\section*{Alpha energy spectrum behind a wiring stack}

\textbf{Student:} Alphas of one energy, 8.8 MeV, enter a polyimide layer 15 $\mu$m thick that lies over a circuit. They all start with the same energy and cross the same layer. Why should they emerge with a spectrum instead of a single lower energy?

\textbf{Lecturer:} Because they do not travel the same distance. Let $\theta$ be the angle between a track and the layer normal, and let $\mu=\cos\theta$. A straight track through thickness $t$ has length $t/\mu$, so an oblique alpha loses more energy. The spectrum is a map of the directions.

Let us fix the model. $E$ is kinetic energy, $E_0$ its incident value, and the range is
\begin{equation}
R(E)=aE^p,\qquad a>0,\quad p>0. \label{range}
\end{equation}
I write $R_0=R(E_0)$ and require $t<R_0$. The incident current follows the cosine law: the share of alphas entering in the solid angle $d\Omega$ is $\cos\theta\,d\Omega/\pi$ over the inward hemisphere. We want $f(E)$, where $f(E)\,dE$ is the number emerging with energy in $dE$ per incident alpha. The claim is
\begin{equation}
f(E)=\frac{2p\,t^2E^{p-1}}{a^2\left(E_0^p-E^p\right)^3},\qquad 0<E<E_c, \label{result}
\end{equation}
\begin{equation}
E_c=\left(E_0^p-\frac{t}{a}\right)^{1/p}, \label{cutoff}
\end{equation}
and $f=0$ above $E_c$.

\textbf{Student:} Why the cosine? If the alphas come from all directions alike, I would give equal solid angles equal weight.

\textbf{Lecturer:} Equal weight describes the flux, which is counted on an area turned to face each beam. We count alphas crossing a fixed plane. A beam at angle $\theta$ sees that plane foreshortened by $\cos\theta$, so an isotropic flux delivers a current proportional to $\cos\theta\,d\Omega$. Its integral over the hemisphere is $\pi$, which fixes the normalisation.

\subsection*{First derivation: counting on a disc}

\textbf{Lecturer:} Draw each direction as a unit vector and project its tip onto the layer plane. The tip lands at distance $\rho=\sin\theta$ from the centre of a unit disc, at azimuth $\varphi$. Since $d\rho=\cos\theta\,d\theta$,
\begin{equation}
\frac{\cos\theta\,d\Omega}{\pi}
=\frac{\cos\theta\sin\theta\,d\theta\,d\varphi}{\pi}
=\frac{\rho\,d\rho\,d\varphi}{\pi}. \label{disc}
\end{equation}
The right side is an element of disc area divided by the area of the whole disc. A cosine-law current therefore covers the disc uniformly, and counting alphas becomes measuring areas.

\textbf{Student:} Fine, but the disc knows nothing about energy.

\textbf{Lecturer:} The range supplies that. After a path $t/\mu$ the remaining range is $R_0-t/\mu$. Because $R$ increases with $E$, an alpha emerges with energy above $E$ exactly when its remaining range exceeds $R(E)$:
\begin{equation}
R_0-\frac{t}{\mu}>R(E)
\quad\Longleftrightarrow\quad
\mu>\mu_E,\qquad
\mu_E=\frac{t}{a\left(E_0^p-E^p\right)}. \label{threshold}
\end{equation}
On the disc this is the region $\rho^2<1-\mu_E^2$, a smaller concentric disc. Its share of the unit disc is the number $N(E)$ emerging above $E$:
\begin{equation}
N(E)=1-\mu_E^2
=1-\frac{t^2}{a^2\left(E_0^p-E^p\right)^2}. \label{cumulative}
\end{equation}
This holds while $\mu_E\le1$. Equality means $E_0^p-E^p=t/a$, which is the cutoff (\ref{cutoff}). It belongs to normal incidence, the shortest path.

\textbf{Student:} And the density is the derivative. With which sign?

\textbf{Lecturer:} $N$ counts alphas above $E$, so raising $E$ by $dE$ removes $f\,dE$ of them. Thus $f=-dN/dE$, and
\begin{equation}
f(E)=\frac{t^2}{a^2}\frac{d}{dE}\left(E_0^p-E^p\right)^{-2}
=\frac{t^2}{a^2}\,
\frac{(-2)\left(-pE^{p-1}\right)}{\left(E_0^p-E^p\right)^3}. \label{derivative}
\end{equation}
The two minus signs cancel and leave (\ref{result}).

\textbf{Student:} Then your spectrum had better integrate to one. There is one incident alpha.

\textbf{Lecturer:} It integrates to the number that emerges. Setting $E=0$ in (\ref{cumulative}) gives
\begin{equation}
\int_0^{E_c}f(E)\,dE=1-\left(\frac{t}{R_0}\right)^2. \label{transmission}
\end{equation}
The missing share, $(t/R_0)^2$, has $\mu\le t/R_0$ and stops in the layer.

\subsection*{Second derivation: a balance in depth}

\textbf{Student:} I can follow that, but everything hangs on one threshold angle. Convince me without it.

\textbf{Lecturer:} Then we start from the local rate of energy loss and follow the whole population down through the layer. Let $s$ be distance along a track and let $S(E)=-dE/ds$. The range is the path needed to come to rest:
\begin{equation}
R(E)=\int_0^E\frac{dE'}{S(E')},\qquad
S(E)=\frac{E^{1-p}}{ap}. \label{stopping}
\end{equation}
The second expression is what (\ref{range}) requires, since $1/S=dR/dE=apE^{p-1}$. Now use the lost range $\ell=R_0-R(E)$ in place of energy. Along a track,
\begin{equation}
\frac{d\ell}{ds}=-\frac{dR}{dE}\frac{dE}{ds}=\frac{1}{S}\,S=1. \label{lost}
\end{equation}
While the depth grows by $dx$, the path grows by $dx/\mu$, and so does $\ell$.

Let $j(x,\ell,\mu)\,d\ell\,d\mu$ be the number of alphas, per incident alpha, that cross the plane at depth $x$ with lost range in $d\ell$ and cosine in $d\mu$. At fixed $\mu$, consider those with lost range below some value $\ell$. Between $x$ and $x+dx$, the ones that started within $dx/\mu$ below this value pass it and leave the group:
\begin{equation}
\frac{\partial}{\partial x}\int_{0^-}^{\ell}j(x,\ell',\mu)\,d\ell'
=-\frac{1}{\mu}\,j(x,\ell,\mu). \label{balance}
\end{equation}
Differentiating with respect to $\ell$ gives the transport equation,
\begin{equation}
\frac{\partial j}{\partial x}+\frac{1}{\mu}\frac{\partial j}{\partial\ell}=0,
\qquad j(0,\ell,\mu)=2\mu\,\delta(\ell). \label{transport}
\end{equation}
The entry condition says that nothing has been lost yet. Its factor $2\mu$ is the cosine law integrated over azimuth: $2\pi\mu\,d\mu/\pi$.

\textbf{Student:} If you now follow the delta function along its track, you are back to the threshold angle in disguise.

\textbf{Lecturer:} So I will not. Take the Laplace transform in $\ell$ with $k>0$,
\begin{equation}
\hat{j}(x,k,\mu)=\int_{0^-}^{\infty}e^{-k\ell}j(x,\ell,\mu)\,d\ell. \label{transform}
\end{equation}
No alpha has negative lost range, and at given $x$ and $\mu>0$ the lost range is bounded, so integration by parts leaves no boundary terms. The derivative in $\ell$ becomes multiplication by $k$:
\begin{equation}
\frac{\partial\hat{j}}{\partial x}=-\frac{k}{\mu}\,\hat{j},
\qquad
\hat{j}(x,k,\mu)=2\mu\,e^{-kx/\mu}. \label{solution}
\end{equation}

\textbf{Student:} Wait. You let $\ell$ run to infinity. A real alpha cannot lose more range than $R_0$.

\textbf{Lecturer:} True. I continue the bookkeeping past $\ell=R_0$ with fictitious tracks that stand for stopped alphas. Equation (\ref{lost}) makes $\ell$ grow along every track, so no fictitious entry returns to $\ell<R_0$. The physical part is untouched, and I discard the rest at the end.

At the exit plane $x=t$, sum over all directions and substitute $u=1/\mu$, for which $d\mu=-du/u^2$:
\begin{equation}
\hat{J}(k)=\int_0^1 2\mu\,e^{-kt/\mu}\,d\mu
=2\int_1^\infty\frac{e^{-ktu}}{u^3}\,du. \label{angles}
\end{equation}
Then put $\ell=tu$:
\begin{equation}
\hat{J}(k)=\int_t^\infty e^{-k\ell}\,\frac{2t^2}{\ell^3}\,d\ell. \label{inverse}
\end{equation}
This is itself a Laplace transform. Integrable densities with the same transform for all $k>0$ agree almost everywhere, so we can read off the emerging density in lost range:
\begin{equation}
J(\ell)=\frac{2t^2}{\ell^3}\quad(\ell>t),
\qquad J(\ell)=0\quad(\ell<t). \label{universal}
\end{equation}

\textbf{Student:} The range law has vanished from it.

\textbf{Lecturer:} It returns when we convert to energy. With $\ell=a(E_0^p-E^p)$ we have $|d\ell/dE|=apE^{p-1}$, hence
\begin{equation}
f(E)=J(\ell)\left|\frac{d\ell}{dE}\right|
=\frac{2t^2}{a^3\left(E_0^p-E^p\right)^3}\,apE^{p-1}, \label{second}
\end{equation}
which is (\ref{result}). The edge $\ell=t$ is the cutoff (\ref{cutoff}), and $\ell=R_0$ is $E=0$. The discarded part also checks: integrating $2t^2/\ell^3$ from $R_0$ to infinity gives $(t/R_0)^2$, the stopped share found on the disc.

\subsection*{Numbers for the layer}

\textbf{Student:} Put in my layer, then. What are $a$ and $p$?

\textbf{Lecturer:} For a model polyimide layer I assume $p=$ 1.5 and a coefficient $a=R_1/E_1^p$, with $E_1=$ 1 MeV and an assumed $R_1=$ 2.4 $\mu$m. What follows belongs to this model. The incident range is $R_0=$ 62.7 $\mu$m, which exceeds the thickness, and the cutoff is $E_c=$ 7.33 MeV. A fraction 0.943 of the incident alphas emerges and 0.0573 stops.

\begin{center}
\begin{tabular}{ccc}
$E$ (MeV) & $f(E)$ (per MeV) & $N(E)$\\ \hline
2 & 0.0131 & 0.928\\
4 & 0.0395 & 0.881\\
6 & 0.193 & 0.700\\
7.33 & 1.30 & 0
\end{tabular}
\end{center}

The last row gives the limit of $f$ from below the cutoff.

\textbf{Student:} That looks backwards. A thick layer ought to pile the alphas up at low energy.

\textbf{Lecturer:} Look at (\ref{result}) for $p>1$. As $E$ rises, $E^{p-1}$ grows and the denominator shrinks, so $f$ rises all the way to the cutoff. There $E_0^p-E_c^p=t/a$, and the spectrum ends at the finite height
\begin{equation}
f(E_c^-)=\frac{2pa\,E_c^{p-1}}{t}. \label{edge}
\end{equation}
In this model more than half of the emerging alphas lie above 6 MeV. Low energies require long, grazing paths, and the cosine law gives those directions little area on the disc.

The rise of $f$ all the way to the cutoff is plotted here from (\ref{result}) for your layer, with $E_0=$ 8.8 MeV, $t=$ 15 $\mu$m and the assumed range law held fixed. The curve stays low over most of the energy range and climbs steeply towards its right end at $E_c=$ 7.33 MeV, where it reaches 1.30 per MeV; above that energy $f=0$.

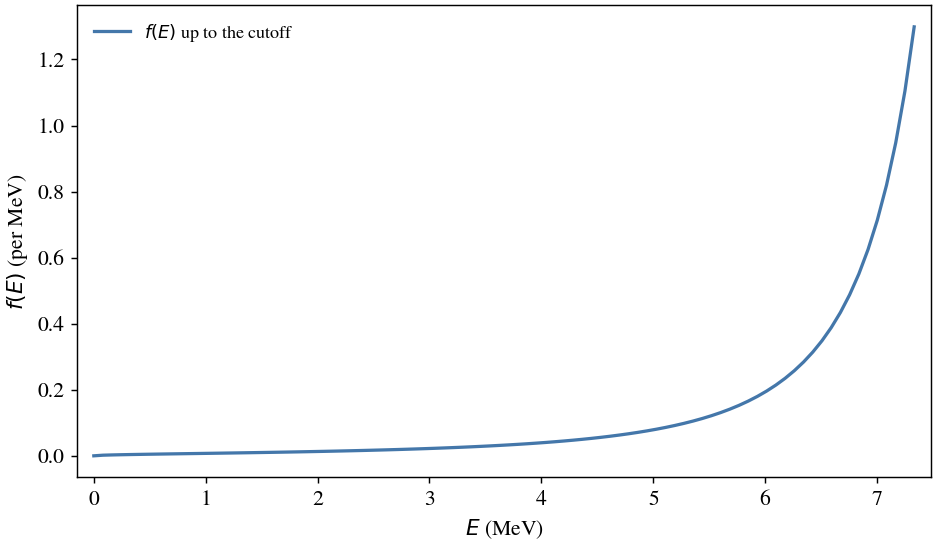

\textbf{Student:} So energy tells me direction?

\textbf{Lecturer:} In this model, yes. An alpha leaving with energy $E$ has cosine $\mu_E$. At 4 MeV its angle to the normal is 69.8 degrees. That also converts the current into a flux spectrum, if you want one: divide $f(E)$ by $\mu_E$.

\textbf{Student:} A wiring stack has several layers. Does the formula die there?

\textbf{Lecturer:} Not if layer $i$, of thickness $t_i$, has range $a_iE^p$ with a common exponent. From (\ref{stopping}), $d(E^p)/ds=-1/a_i$ in that layer. Across the stack $E^p$ therefore falls by
\begin{equation}
\frac{1}{\mu}\sum_i\frac{t_i}{a_i}. \label{stack}
\end{equation}
The sum takes the place of $t/a$ in (\ref{result}) and (\ref{cutoff}), and the order of the layers drops out.

\subsection*{What each route assumes}

\textbf{Student:} Last objection. If both routes share every premise, their agreement tells me about your algebra and nothing else.

\textbf{Lecturer:} It tests the algebra, and the shared premises remain premises. Both routes take a single incident energy, a cosine-law current, straight tracks, and a flat layer of uniform thickness without side losses. Both take energy loss to be a definite function of energy, so that equal paths give equal losses, and both let alphas disappear from the count by stopping alone.

The disc route uses the range as a finished function. It needs $R$ to increase with $E$, so that an energy threshold becomes an angular threshold, and it needs $R$ to be differentiable when $N$ is turned into a density. It makes no statement about what happens at intermediate depths.

The balance route assumes a positive local loss rate $S(E)$ whose reciprocal can be integrated down to $E=0$. It assumes conservation of alphas at every depth, continues the count formally beyond $\ell=R_0$, and relies on the uniqueness of the Laplace transform. It uses no threshold angle. The power law enters it at the last step, so (\ref{universal}), restricted to $\ell<R_0$, holds for any range function obtained from such an $S(E)$.